# Electron cyclotron heating in a field gradient: a worked problem for a 2.45 GHz nitrogen source

## Problem

A nitrogen plasma source has permanent magnets whose axial field $B(z)$ rises linearly through the electron cyclotron resonance. A microwave field that rotates with the electrons heats those that cross the resonance zone. Find the power absorbed per unit area of the resonance surface.

The data below describe a model source.

| Quantity | Symbol | Value |
|---|---|---|
| Microwave frequency | $f$ | 2.45 GHz |
| Field gradient | $B'=dB/dz$ | 5 T/m |
| Electron density at the zone | $n$ | 10¹⁵ m⁻³ |
| Magnitude of the right-hand rotating field | $E_R$ | 1000 V/m |
| Axial electron speed, reference case | $v$ | 10⁶ m/s |
| Nitrogen pressure | $p$ | 0.1 Pa |
| Gas temperature | $T_g$ | 300 K |
| Half-length of the linear zone (assumed) | $L$ | 10 mm |
| Electron–nitrogen collision rate coefficient (assumed) | $K$ | 10⁻¹³ m³/s |

Tasks:

1. Find the resonant magnetic field and the gradient of the cyclotron frequency.
2. Find the velocity kick and the mean energy gain of an electron that crosses once at the reference speed.
3. Derive the absorbed power per unit area $S$, show that it does not depend on the axial speed, and evaluate it.
4. Test two premises with the data: a crossing without collisions, and a field magnitude that stays constant across the zone.
5. Find how the finite length of the zone changes the result.

**Premises.** The electrons are nonrelativistic and have charge $-e$ and mass $m$. Each keeps its axial velocity while it crosses, so the mirror force and the magnetic force of the wave are left out. The gyration phase of the entering electrons, measured against the rotating field, is uniformly distributed. For tasks 2 and 3 the linear zone is taken as infinitely long, the electrons do not collide in it, and $E_R$ is constant.

## Solution

### Step 1: Equation of motion and resonance

Let the static field point along $+z$, with $B>0$. The transverse equation of motion is

$$
m\frac{d\mathbf v_\perp}{dt}=-e\left(\mathbf E+\mathbf v\times B\hat{\mathbf z}\right)_\perp .
$$

Combine the two transverse velocity components into one complex number, $u=v_x+iv_y$. Since $\mathbf v\times B\hat{\mathbf z}=(v_yB,\,-v_xB,\,0)$, the equation becomes

$$
\frac{du}{dt}=i\omega_c u-\frac{e}{m}(E_x+iE_y),\qquad \omega_c=\frac{eB}{m}.
$$

Without an electric field, $u$ rotates as $e^{+i\omega_c t}$. The field that rotates in the same sense is the right-hand field

$$
E_x+iE_y=E_R\,e^{i\omega t},\qquad \omega=2\pi f .
$$

Its magnitude is $E_R$ at every instant. This convention fixes the numerical factor in the final formula. A linearly polarised field $E_0\cos\omega t$ splits into two rotating fields of magnitude $E_0/2$ each, so its right-hand part has $E_R=E_0/2$. Inserting $E_0$ in place of $E_R$ would overstate the power by a factor of 4.

Resonance occurs where $\omega_c=\omega$:

$$
B_{\rm res}=\frac{m\omega}{e}.
$$

With the given frequency, $B_{\rm res}$ = 87.5 mT.

Place $z=0$ at this point. Near it $\omega_c-\omega=gz$, with

$$
g=\frac{d\omega_c}{dz}=\frac{eB'}{m}.
$$

The unit of $g$ is (C · T/m)/kg = s⁻¹ m⁻¹, and its value is 8.79 × 10¹¹ s⁻¹ m⁻¹, where the angle in radians carries no unit.

### Step 2: The kick from one crossing

Go to the frame that rotates with the field by writing $u=w\,e^{i\omega t}$. The magnitude $|w|$ is the transverse speed. Let $\tau$ be the time since the electron passed $z=0$, so that $z=v\tau$. Then

$$
\frac{dw}{d\tau}=i g v\tau\,w-\frac{eE_R}{m}.
$$

The first term on the right turns $w$ without changing its magnitude. Remove it with the substitution $W=w\,e^{-igv\tau^2/2}$, which leaves

$$
\frac{dW}{d\tau}=-\frac{eE_R}{m}\,e^{-igv\tau^2/2}.
$$

The phase of the driving term is stationary at $\tau=0$. Far from resonance the phase runs quickly and successive contributions cancel. The total change is a Fresnel integral,

$$
\left|\int_{-\infty}^{\infty}e^{-igv\tau^2/2}\,d\tau\right|=\sqrt{\frac{2\pi}{|gv|}}\equiv t_s .
$$

The velocity kick therefore has the magnitude

$$
|\Delta W|=\frac{eE_R}{m}\,t_s .
$$

The time $t_s$ acts as an effective interaction time: a constant force $eE_R$ acting for $t_s$ would give the same change of velocity. For the reference electron:

- $t_s$ = 2.67 ns
- distance travelled in this time, $vt_s$ = 2.67 mm
- $|\Delta W|$ = 4.70 × 10⁵ m/s

The unit of the kick follows from (C · V/m · s)/kg = N s/kg = m/s.

### Step 3: Mean energy gain

An electron enters with some transverse velocity $W_i$. Its kinetic energy changes by

$$
\Delta\mathcal E=\frac m2\left(|W_i+\Delta W|^2-|W_i|^2\right)
=m\,{\rm Re}(W_i^*\Delta W)+\frac m2|\Delta W|^2 .
$$

The first term can have either sign. An electron that enters in the unfavourable phase loses energy if its initial transverse speed exceeds $|\Delta W|/2$. With uniformly distributed entry phases this term averages to zero, and the second term remains:

$$
\langle\Delta\mathcal E\rangle=\frac m2\left(\frac{eE_R}{m}\right)^2\frac{2\pi}{|gv|}
=\frac{\pi e^2E_R^2}{m|g||v|}.
$$

For the reference speed this gives $\langle\Delta\mathcal E\rangle$ = 0.628 eV per crossing. A slower electron spends longer near resonance and gains more energy, in inverse proportion to its speed.

### Step 4: Power per unit area

A stream of density $n$ and axial speed $|v|$ carries $n|v|$ electrons through each unit of area per unit of time. Multiply this flux by the mean gain:

$$
S=n|v|\,\frac{\pi e^2E_R^2}{m|g||v|}=\frac{\pi n e^2E_R^2}{m\,|d\omega_c/dz|}.
$$

The speed cancels. Fast electrons arrive more often and gain less per crossing, and the two effects balance.

The same cancellation covers a plasma with a spread of axial velocities. Let $f_z(v)\,dv$ be the density of electrons that enter with velocity between $v$ and $v+dv$, in either direction. Each such group contributes $\pi e^2E_R^2f_z(v)\,dv/(m|g|)$. The sum contains $\int f_z\,dv=n$, so $n$ is the total density of both streams, and the shape of the distribution drops out.

Insert $g=eB'/m$ to obtain a form in which the electron mass cancels as well:

$$
\boxed{S=\frac{\pi n e E_R^2}{|B'|}}
$$

The units are

$$
\frac{\mathrm{m^{-3}\cdot C\cdot V^2\,m^{-2}}}{\mathrm{T\,m^{-1}}}
=\frac{\mathrm{C\cdot V^2\,m^{-5}}}{\mathrm{V\,s\,m^{-3}}}
=\frac{\mathrm{C\,V}}{\mathrm{s\,m^2}}=\frac{\mathrm W}{\mathrm{m^2}} .
$$

With the data, $S$ = π × (10¹⁵ m⁻³) × (1.602 × 10⁻¹⁹ C) × (1000 V/m)² / (5 T/m) = **101 W/m²**.

The table follows the cancellation through three axial speeds. Its last column is the product of the two columns before it.

| Axial speed (m/s) | $t_s$ (ns) | Mean gain (eV) | Electron flux (m⁻² s⁻¹) | $S$ (W/m²) |
|---|---|---|---|---|
| 5.00 × 10⁵ | 3.78 | 1.26 | 5.00 × 10²⁰ | 101 |
| 10⁶ | 2.67 | 0.628 | 1.00 × 10²¹ | 101 |
| 2.00 × 10⁶ | 1.89 | 0.314 | 2.00 × 10²¹ | 101 |

### Step 5: An independent check of the factor π

Consider a different model: electrons without axial motion, slowed by a friction rate $\nu$. At a place with detuning $\delta=gz$, the steady state of the rotating-frame equation is

$$
0=i\delta w-\nu w-\frac{eE_R}{m}
\quad\Rightarrow\quad
w=-\frac{eE_R}{m}\,\frac{1}{\nu-i\delta}.
$$

The field delivers the power $-eE_R\,{\rm Re}\,w$ to each electron. Integrate over the zone:

$$
S=\frac{ne^2E_R^2}{m}\int_{-\infty}^{\infty}\frac{\nu\,dz}{\nu^2+g^2z^2}
=\frac{\pi ne^2E_R^2}{m|g|}.
$$

The friction rate cancels and the same formula appears. A larger $\nu$ makes the resonance wider and lower, while the area under it stays the same.

### Step 6: Test of the premises

**Collisions.** The ideal gas law gives the nitrogen density, and the assumed rate coefficient gives the collision rate:

$$
n_g=\frac{p}{k_BT_g},\qquad \nu=n_gK .
$$

The values are $n_g$ = 2.41 × 10¹⁹ m⁻³ and $\nu$ = 2.41 × 10⁶ s⁻¹. The reference electron needs the time $2L/v$ = 20 ns to cross the whole linear zone. At a constant collision rate it crosses without a collision with the probability

$$
P_0=e^{-2L\nu/v},
$$

which is 95.3 %. In this model most reference electrons satisfy the collisionless premise.

**Constant field magnitude.** Suppose that the rotating field belongs to a wave that arrives along $z$ with the vacuum relation between its electric and magnetic fields. Its power flux is

$$
S_{\rm in}=\varepsilon_0cE_R^2,
$$

or 2650 W/m². The absorbed share is

$$
\frac{S}{S_{\rm in}}=\frac{\pi ne}{\varepsilon_0c|B'|},
$$

which is 3.79 %. If the wave is not reflected and keeps the vacuum relation, its field magnitude falls by the fraction $1-\sqrt{1-S/S_{\rm in}}$, here 1.91 %. The constant-field premise is then consistent with the energy balance to this accuracy.

The share grows in proportion to the density. It reaches 1 at

$$
n_1=\frac{\varepsilon_0c|B'|}{\pi e},
$$

which is 2.64 × 10¹⁶ m⁻³ for the given gradient. Above $n_1$, the formula with the incident value of $E_R$ would give more absorbed power than the wave delivers. Energy conservation forbids this, so the field at such densities cannot keep its incident magnitude throughout the zone.

**Phase of a travelling wave.** Such a wave has the phase $\omega t-kz$. With $k$ constant, the moving electron sees the frequency $\omega-kv$. Its detuning becomes $gv\tau+kv=gv(\tau+k/g)$. The crossing of resonance shifts to $z=-kv/g$, but the slope $gv$ is unchanged. In the infinitely long zone the kick therefore keeps its magnitude, and $S$ stays the same.

### Step 7: Finite length of the zone

Now let the rotating field, with a phase that is uniform in space, act within $|z|\le L$ and vanish outside. The static field at the two ends is 37.5 mT and 138 mT. With $x=\tau\sqrt{|gv|/2}$, the mean gain and its contribution to $S$ are multiplied by

$$
\Phi=\frac1\pi\left|\int_{-X}^{X}e^{-ix^2}dx\right|^2,\qquad
X=L\sqrt{\frac{|g|}{2|v|}} .
$$

For $X\to\infty$ the integral has the magnitude $\sqrt\pi$ and $\Phi=1$. For finite $X$, integration by parts bounds each missing tail:

$$
\left|\int_X^\infty e^{-ix^2}dx\right|
\le\frac1{2X}+\int_X^\infty\frac{dx}{2x^2}=\frac1X .
$$

Two tails are missing, so

$$
\left|\sqrt\Phi-1\right|\le\frac{2}{\sqrt\pi\,X}.
$$

| Axial speed (m/s) | $X$ | $\Phi$ | Bound on $\lvert\sqrt\Phi-1\rvert$ |
|---|---|---|---|
| 5.00 × 10⁵ | 9.38 | 0.916 | 0.120 |
| 10⁶ | 6.63 | 0.884 | 0.170 |
| 2.00 × 10⁶ | 4.69 | 1.19 | 0.241 |

For a stream at the reference speed, the corrected power is $\Phi S$ = 89.0 W/m². The sharp ends of the field bring back a dependence on speed, because $X$ contains $v$. At fixed speed the bound shrinks as $1/L$, so the result tends to the formula of Step 4 in the limit $L\to\infty$.

Finite zones at axial speeds of 10⁶ m/s and 2.00 × 10⁶ m/s are compared with the infinitely long zone in a plot of $\Phi S$ against $L$, for half-lengths below the assumed 10 mm and with $n$ = 10¹⁵ m⁻³, $E_R$ = 1000 V/m and $B'$ = 5 T/m held fixed. Both curves first overshoot the infinite-zone value and then fall below it, the faster stream at a greater half-length. At the lower speed a second, smaller overshoot follows.

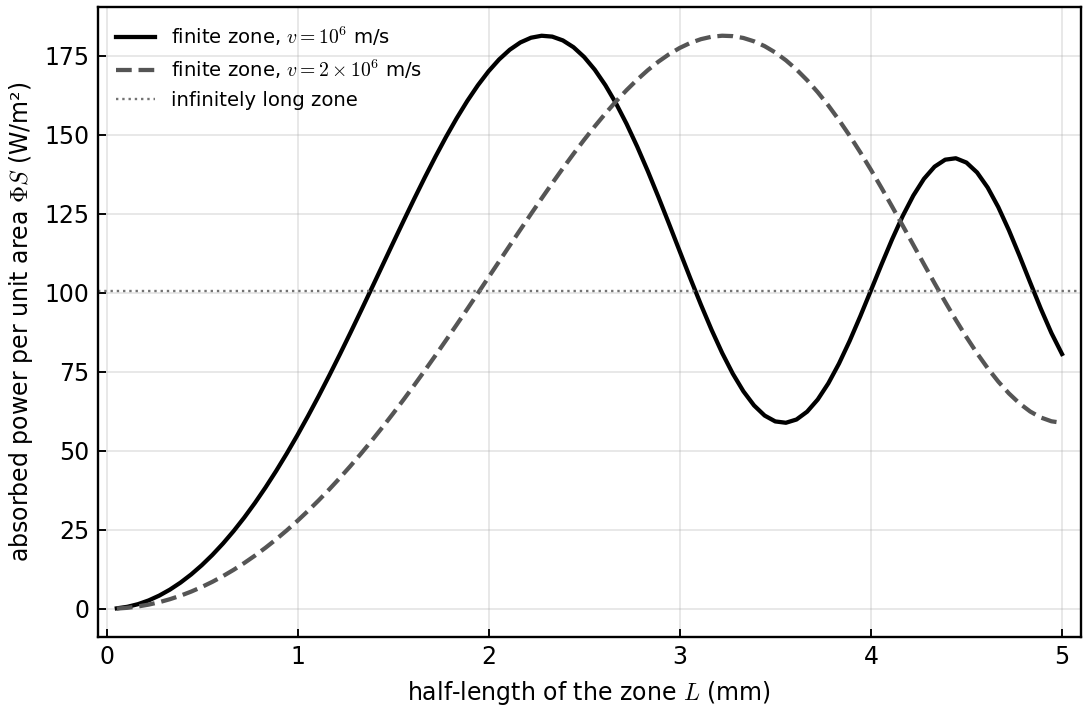

## Results

1. The resonance lies at 87.5 mT, and the cyclotron frequency changes by 8.79 × 10¹¹ s⁻¹ per metre.
2. At the reference speed one crossing gives a kick of 4.70 × 10⁵ m/s and a mean energy gain of 0.628 eV.
3. The absorbed power per unit area is $S=\pi neE_R^2/|B'|$ = 101 W/m², independent of the axial speed in an infinitely long linear zone.
4. The reference electron crosses without a collision with a probability of 95.3 %, and the absorbed share of a vacuum wave is 3.79 %.
5. The assumed finite zone multiplies the power by 0.884 at the reference speed.

At fixed density and fixed $E_R$, doubling the field gradient halves $S$, and doubling $E_R$ raises it fourfold.